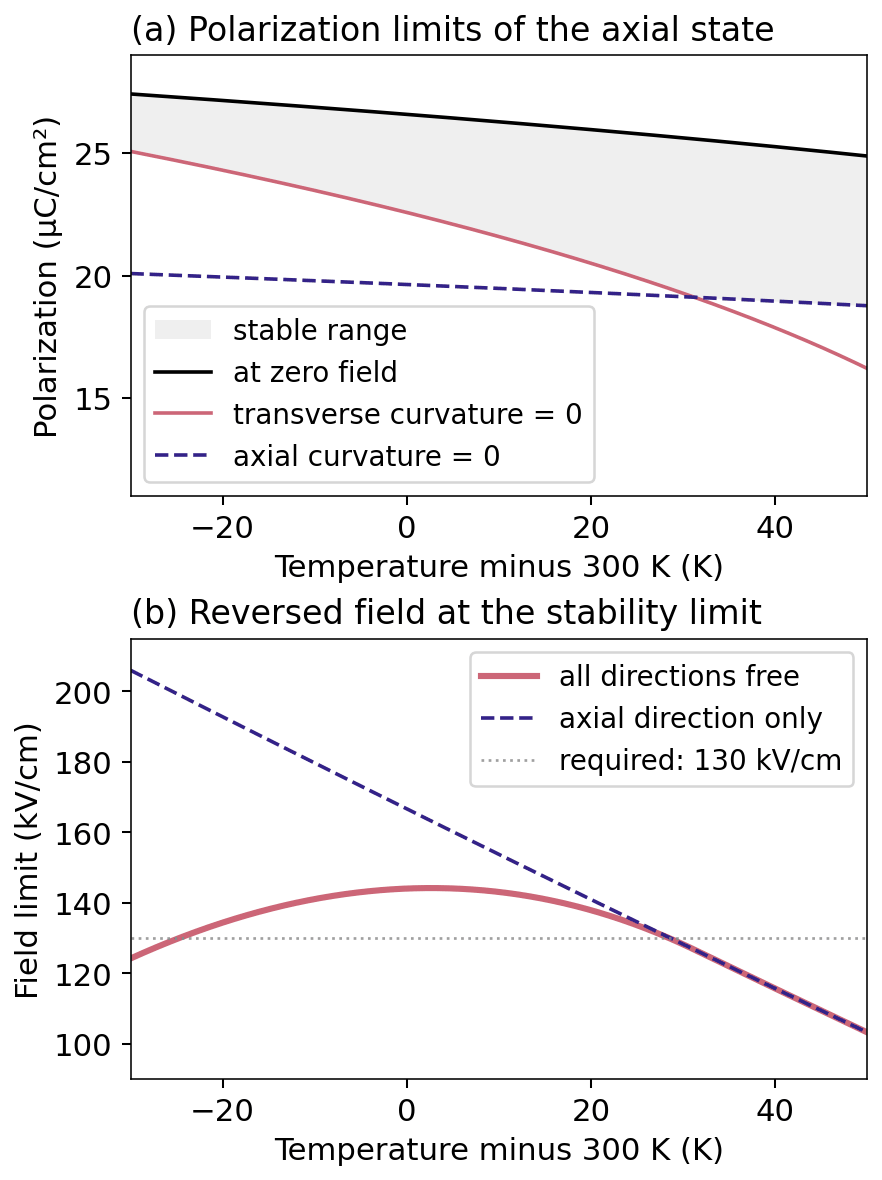

**Exercise**

A uniformly polarized, stress-free element must keep its axial polarization under a steady reversed field of 130 kV/cm. In operation it warms slowly from its starting temperature to 40 K above it. The curves come from a sixth-order Landau model with rounded coefficients, roughly those of barium titanate; only the quadratic coefficient varies with temperature. Polarization reverses uniformly, without domain walls.

1. Choose the starting temperature that makes the lowest field limit met during warming as high as possible. Is the requirement satisfied?
2. For the start and end of your interval, find the drop in polarization from zero field to the stability limit, and the mean axial stiffness (field limit divided by this drop). What does warming change?

**Solution**

**1.** Polarization may turn sideways, so the solid salmon curve in (b) applies. It has a single maximum, so the weakest point of any 40 K interval is one of its ends. The best interval has equal limits at both ends: fit a horizontal segment 40 K long beneath the arch. It runs from about −18 to +22 K on the axis, at about 136 kV/cm.

Start near **282 K** and finish near 322 K. The requirement is met with about 6 kV/cm to spare. A colder start lowers the first limit; a warmer start lowers the last. The dashed curve alone would have sent the designer to the coldest start plotted, where the element already fails.

**2.** Both ends lie to the left of the crossing in (a), so the drop is the vertical distance from the black to the salmon curve:

- Start: $27.1-24.1=3.0$ µC/cm², giving $136/3.0\approx45$ kV/cm per µC/cm².
- End: $25.9-20.3=5.6$ µC/cm², giving $136/5.6\approx24$ kV/cm per µC/cm².

Warming nearly halves the stiffness but nearly doubles the drop available before sideways instability. Equal field limits therefore conceal different responses: the warm element survives the same field with a much larger loss of polarization.

This setting is for uniform reversal only. Bulk barium titanate can switch at fields of order 1 kV/cm, through domain nucleation and wall motion.